## Appendix: The isothermal assumption in the glide crossover

### Where it enters

Let a partial dislocation in 4H-SiC advance by jumps at active sites, with the rate per site

$$w=\nu e^{-E/kT}+\eta R\,e^{-(E-\Delta E)/kT},\qquad 0<\Delta E<E .$$

Here $\nu$ is the thermal attempt frequency, $R$ the recombination rate per active site, $\eta$ a dimensionless efficiency and $k$ the Boltzmann constant. Enhanced glide dominates when the second term exceeds the first. The barrier $E$ cancels from this comparison, which leaves

$$R>\frac{\nu}{\eta}\,e^{-\Delta E/kT}. \tag{A1}$$

The right-hand side is a fixed threshold if $T$ does not depend on $R$. Setting $T$ equal to the stage temperature $T_0$ gives the isothermal threshold

$$R_0=\frac{\nu}{\eta}\,e^{-\Delta E/kT_0}.$$

Under ultraviolet illumination the light that drives recombination also heats the crystal. The assumption examined here is $T=T_0$.

### Dropping it

Let $\Phi$ be the absorbed photon flux per area and $\varepsilon=hc/\lambda$ the photon energy. The premises are:

- The state is steady, and $R=s\Phi$ with a constant capture area $s$ per site.
- All absorbed photon energy becomes heat, which leaves through a constant areal thermal resistance $r$.
- The quantities $\nu$, $\eta$ and $\Delta E$ do not depend on temperature.

The temperature at the dislocation is then

$$T=T_0+\theta R,\qquad \theta=\frac{r\varepsilon}{s},$$

and (A1) becomes an implicit condition on $R$. Define

$$g=\frac{\Delta E}{kT_0},\qquad \delta=\frac{\theta R_0}{T_0},\qquad u=\ln\frac{R}{R_0}.$$

Dividing (A1) by $R_0$ and taking the logarithm gives

$$u>\frac{g\,\delta e^{u}}{1+\delta e^{u}}. \tag{A2}$$

The right-hand side is positive, so enhanced glide cannot dominate at $R\le R_0$. For $0<u<g$, multiplying by $1+\delta e^u$ and collecting the terms in $\delta$ turns (A2) into

$$\delta<D(u),\qquad D(u)=\frac{u\,e^{-u}}{g-u}. \tag{A3}$$

Near $u=0$, $D(u)=u/g+O(u^2)$. Equality in (A3) therefore gives $u=g\delta+O(\delta^2)$, and the corrected threshold is

$$R^*=R_0\left[1+\frac{\Delta E\,\theta R_0}{kT_0^2}+O(\delta^2)\right]. \tag{A4}$$

The correction is positive: the thermal term has the larger activation energy, so warming multiplies it by the larger factor. More recombination is needed to overtake it.

### A second crossing

Heating can also produce a second crossing, above which the thermal term is again the larger for a range of $R$. Differentiation gives

$$\frac{D'(u)}{D(u)}=\frac{u^2-gu+g}{u(g-u)}.$$

For $g>4$ the numerator has two zeros between 0 and $g$,

$$u_\pm=\frac{g\pm\sqrt{g^2-4g}}{2}.$$

Thus $D$ rises from zero up to $u_-$, falls until $u_+$ and then rises again. If $D(u_+)<\delta<D(u_-)$, equality occurs once on the first rising branch and once on the falling branch. Enhanced glide dominates between these two points, and just above the second the thermal term is again the larger.

### Size under ultraviolet illumination

Take a stage temperature of 500 K and a wavelength of 355 nm. The photon energy is 3.49 eV, above the compiled 4H-SiC band gap of 3.26 eV (Deguchi 2016, temperature not stated). The remaining parameters are assumed:

| Assumed parameter | Value |
|---|---|
| $\nu$ | 10¹³ s$^{-1}$ |
| $\eta$ | 1 |
| $\Delta E$ | 1.0 eV |
| $s$ | 10⁻¹⁵ cm$^2$ |
| $r$ | 5 K cm$^2$/W |

The results below are therefore those of the model.

The isothermal threshold is $R_0=$ 833 s$^{-1}$ per site. It corresponds to an absorbed power density of 0.466 W/cm$^2$ and a temperature rise $\theta R_0$ of 2.33 K. With $g=$ 23.2, the first correction in (A4) raises the threshold by 10.8 %. Solving (A2) with equality gives a rise of 12.9 %, to $R^*=$ 940 s$^{-1}$. The first correction thus supplies 83.7 % of the full shift.

A small temperature rise matters because the relative shift of the threshold is $g$ times the relative shift of the temperature, to first order.

The second crossing lies at 40.8 $R_0$, where the dislocation temperature is 595 K. Within the model, enhanced glide dominates from 1.13 $R_0$ to 40.8 $R_0$, and just above this window the thermal term is the larger.

The plot below shows the ratio of the enhanced to the thermal term in $w$ against $R/R_0$, for a stage temperature of 500 K, a wavelength of 355 nm and the assumed parameters in the table. At fixed temperature the ratio grows in proportion to $R$ and exceeds 1 everywhere above $R_0$. With heating it passes through a maximum and falls below 1 again at the second crossing, which closes the window.

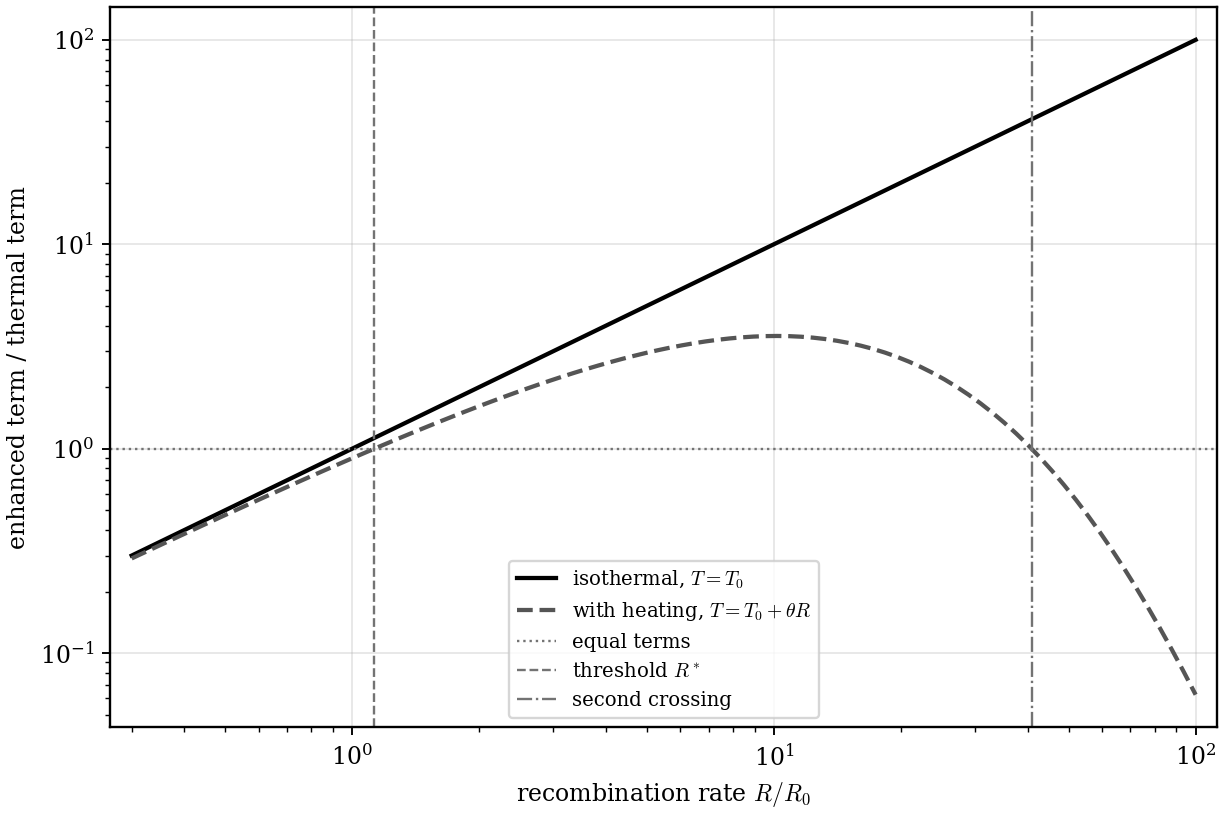

The first correction also depends on the stage temperature. At fixed $\theta$ it is proportional to $T_0^{-2}e^{-\Delta E/kT_0}$, so its logarithmic derivative with respect to $\ln T_0$ is $g-2$, here 21.2. Lowering the stage temperature from 500 K therefore reduces the correction, with this local exponent.